**When the drain removes the barrier: reading a fin's scale length and source step from two voltages**

An n-channel silicon input and output fin is operated at a drain voltage of 1.8 V. Its gate voltage is held fixed in the off state. How short may the gate be before the drain removes the barrier between source and channel? The answer needs two parameters, a length λ and a potential S. Here both are inferred from data.

**1. The data**

The values below were made for this exercise, in the form that a calculation of the potential along the fin would yield. For each gate length L, the drain voltage V_ds is raised until the potential minimum inside the channel reaches the source end. That voltage is called V_c. Fin cross-section, gate stack, gate voltage and source are the same in all three cases.

Gate length L₁ = 10 nm: V₁ = 0.46 V
Gate length L₃ = 15 nm: V₃ = 1.24 V
Gate length L₂ = 20 nm: V₂ = 2.80 V

The voltages are rounded to steps of 0.01 V, so each can be off by at most h = 0.005 V. The lengths are taken as exact. The fin is W = 10 nm wide. The pair L₁ and L₂ = 2L₁ will fix the parameters, and L₃ is held back as a check.

**2. The model**

Let φ(x) be the electrostatic potential at distance x from the source end. The premises are:

• φ is uniform across the fin width.
• The fin contains no net charge.
• Gates on the two sidewalls couple to it with capacitance C per unit sidewall area, and no flux leaves through the top or bottom.
• The two channel ends have fixed potentials, which differ by V_ds ≥ 0.

Apply Gauss's law to a slice of length dx and unit height. With ε the permittivity of silicon, the net flux leaving along the fin is −εWφ″dx. The flux leaving into the two gates is 2C(φ − φ_L)dx, where φ_L is the gate voltage minus the flat-band voltage. The sum is zero, so

φ″ = (φ − φ_L)/λ², with λ² = εW/(2C).

In a long channel, far from both ends, φ tends to φ_L. This is the long-channel potential. Measure from it by writing u = φ − φ_L. Then

u″ = u/λ², u(0) = S, u(L) = S + V_ds.

S is the height of the source end potential above the long-channel potential, and S > 0 in the off state considered here.

*Pause. An electron has energy −qφ, with q > 0 the elementary charge. Does its barrier sit at a maximum or a minimum of u?*

At a minimum. If u has an interior minimum u_min, the barrier seen from the source end is q(S − u_min).

**3. The voltage at which the barrier disappears**

The solution that meets both end values is

u(x) = [S sinh((L − x)/λ) + (S + V_ds) sinh(x/λ)] / sinh(L/λ).

Both terms are non-negative and they never vanish together, so u > 0. Hence u″ > 0, and u has at most one minimum. The slopes at the ends decide whether it lies inside:

λu′(0) = [V_ds − S(cosh(L/λ) − 1)] / sinh(L/λ)
λu′(L) = [(S + V_ds) cosh(L/λ) − S] / sinh(L/λ)

The second slope is positive.

*Predict the condition for a barrier before reading on.*

An interior minimum exists if and only if u′(0) < 0. The minimum reaches the source end when u′(0) = 0, which gives

V_c = S[cosh(L/λ) − 1].

At this voltage the profile reduces to u = S cosh(x/λ), which is lowest at x = 0. For V_ds ≥ V_c the potential rises all the way from source to drain, and the barrier is gone.

**4. Inverting two readings**

Write a = L₁/λ and c = cosh a. The two readings obey

V₁ = S(c − 1)
V₂ = S(cosh 2a − 1) = 2S(c² − 1) = 2S(c − 1)(c + 1)

*Which combination of V₁ and V₂ removes S?*

The ratio: V₂/V₁ = 2(c + 1). Therefore

c = V₂/(2V₁) − 1
λ = L₁/arcosh c
S = V₁/(c − 1) = 2V₁²/(V₂ − 4V₁)

A solution with finite λ and S > 0 needs c > 1, that is V₂ > 4V₁. The data satisfy this, since 4V₁ = 1.84 V. They give

c = 2.043
a = 1.342
λ = 7.45 nm
S = 0.441 V

The scale length also yields the gate capacitance. With the compiled static dielectric constant of silicon, 11.7 (300 K; Ioffe Institute),

C = εW/(2λ²) = 0.00932 F/m².

**5. How reading errors reach the parameters**

Let e₁ = δV₁/V₁ and e₂ = δV₂/V₂ be small relative errors, treated to first order.

*Predict: if V₁ is read too high and V₂ is correct, is λ inferred too long or too short?*

From c + 1 = V₂/(2V₁) follows δc = (c + 1)(e₂ − e₁). Since δc = sinh a · δa and (c + 1)/sinh a = coth(a/2),

δa = coth(a/2)(e₂ − e₁)
δλ/λ = −δa/a = [coth(a/2)/a](e₁ − e₂)

So λ is inferred too long. For S, start from S = V₁/(c − 1):

δS/S = e₁ − δc/(c − 1) = [2c e₁ − (c + 1)e₂]/(c − 1).

Both factors grow without bound as c → 1, that is, when L₁ becomes short compared with λ. In that limit V₂ → 4V₁, and the denominator V₂ − 4V₁ is a small difference between two readings.

The largest first-order error occurs when the two readings err in opposite directions. Insert |e₁| = h/V₁ = 1.1 % and |e₂| = h/V₂ = 0.18 %, and add magnitudes:

λ = 7.45 ± 0.12 nm
S = 0.441 ± 0.021 V

Because C varies as 1/λ² at given ε and W, its relative error is twice that of λ, or 3.2 %.

A check on the linear step: put V₁ + h and V₂ − h into the full formula for S. The result is 0.463 V, a shift of 0.022 V.

**6. From parameters to gate length**

Solve V_c = V for the length:

L(V) = λb, with b = arcosh(1 + V/S).

V_c grows with L. At drain voltage V the barrier therefore survives for L > L(V) and is absent for L ≤ L(V). For V = 1.8 V,

b = 2.309 and L(V) = 17.21 nm.

*Pause. S and λ carry errors of 4.8 % and 1.6 %. Should these be added as if they were independent?*

No, because both come from the same two readings. A high V₁ raises λ, which lengthens L(V), but it also raises S, which lowers b and shortens L(V). The two effects oppose each other, so their signs must be kept.

Let e_V be the relative error of V. From cosh b = 1 + V/S,

sinh b · δb = (V/S)(e_V − δS/S).

Since (V/S)/sinh b = (cosh b − 1)/sinh b = tanh(b/2), this becomes

δb = tanh(b/2)(e_V − δS/S).

Now use δL/L = δλ/λ + δb/b and collect the terms:

δL/L = k₁e₁ + k₂e₂ + k_V e_V

k_V = tanh(b/2)/b
k₁ = coth(a/2)/a − k_V · 2c/(c − 1)
k₂ = k_V (c + 1)/(c − 1) − coth(a/2)/a

*Test the result by setting V = V₁. What should happen?*

Then b = a, and the formula must return L₁ whatever the errors. With tanh²(a/2) = (c − 1)/(c + 1), k₂ becomes zero and k₁ becomes −tanh(a/2)/a = −k_V. As V and V₁ are now the same reading, e_V = e₁ and the errors cancel.

For the operating voltage, taken as exact, e_V = 0. The coefficients are k₁ = −0.117 and k₂ = −0.238. Both are negative, so the worst case has both readings wrong in the same direction:

L(V) = 17.21 ± 0.03 nm.

Adding the separate error bounds of λ and S without their signs would give ± 0.57 nm, which is 20 times as much.

To check the linear bound, put V₁ + h and V₂ + h into the full formulas. The length falls by 0.029 nm, against a linear value of 0.029 nm.

**7. The reading held back**

*Before calculating: what should L(V₃) be if the model describes all three readings?*

It should be L₃ = 15 nm within the data error. Setting V = V₃ gives L(V₃) = 15.01 nm. This time V is itself a rounded reading, so |e_V| = h/V₃ contributes as well. The sum of the three magnitudes is ± 0.06 nm. The difference from L₃ lies within this bound, so the third reading is consistent with the same S and λ.

The curve of V_c against gate length steepens as L grows, and it crosses the operating voltage of 1.8 V at L = 17.21 nm. It shows V_c = S[cosh(L/λ) − 1] at the fixed gate voltage, with S = 0.441 V and λ = 7.45 nm. The curve passes through V₁ and V₂ by construction, while V₃, which was not used to draw it, tests the model between them.

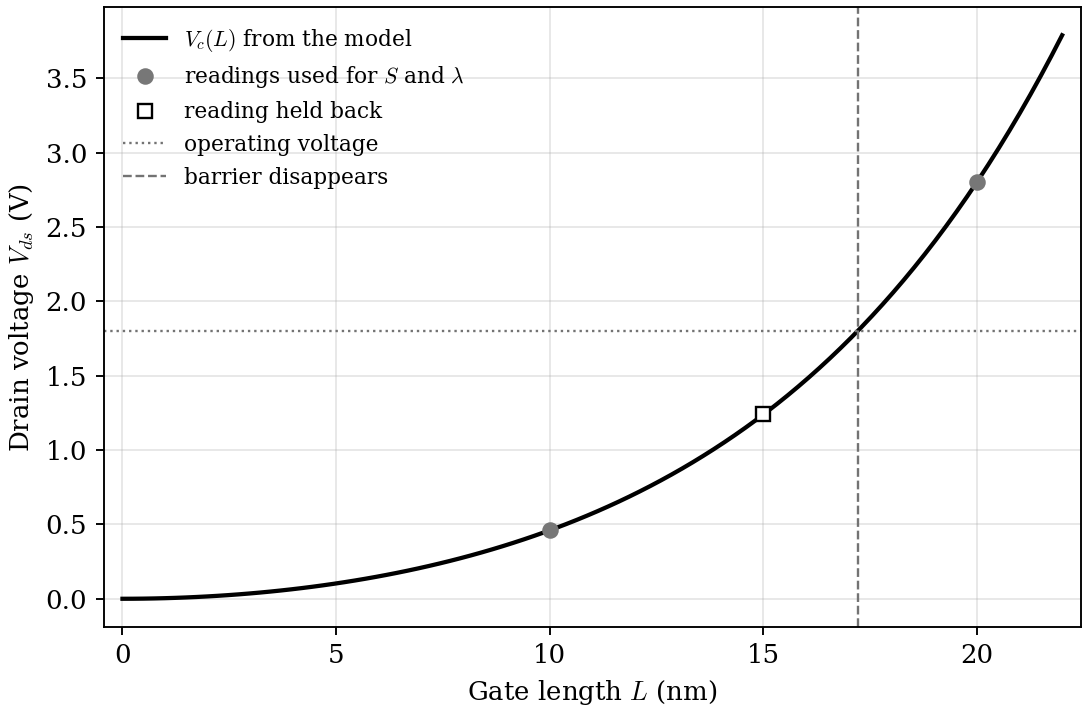

**8. The answer**

At the fixed gate voltage, the readings V₁ and V₂ and the model give:

Scale length: λ = 7.45 ± 0.12 nm
Source end potential above the long-channel potential: S = 0.441 ± 0.021 V
Gate length at which the barrier disappears at 1.8 V: 17.21 ± 0.03 nm

A barrier remains at the operating voltage if the gate is longer than this last value. Of the three fins in the data, the one with L₂ = 20 nm keeps its barrier, and the other two lose it.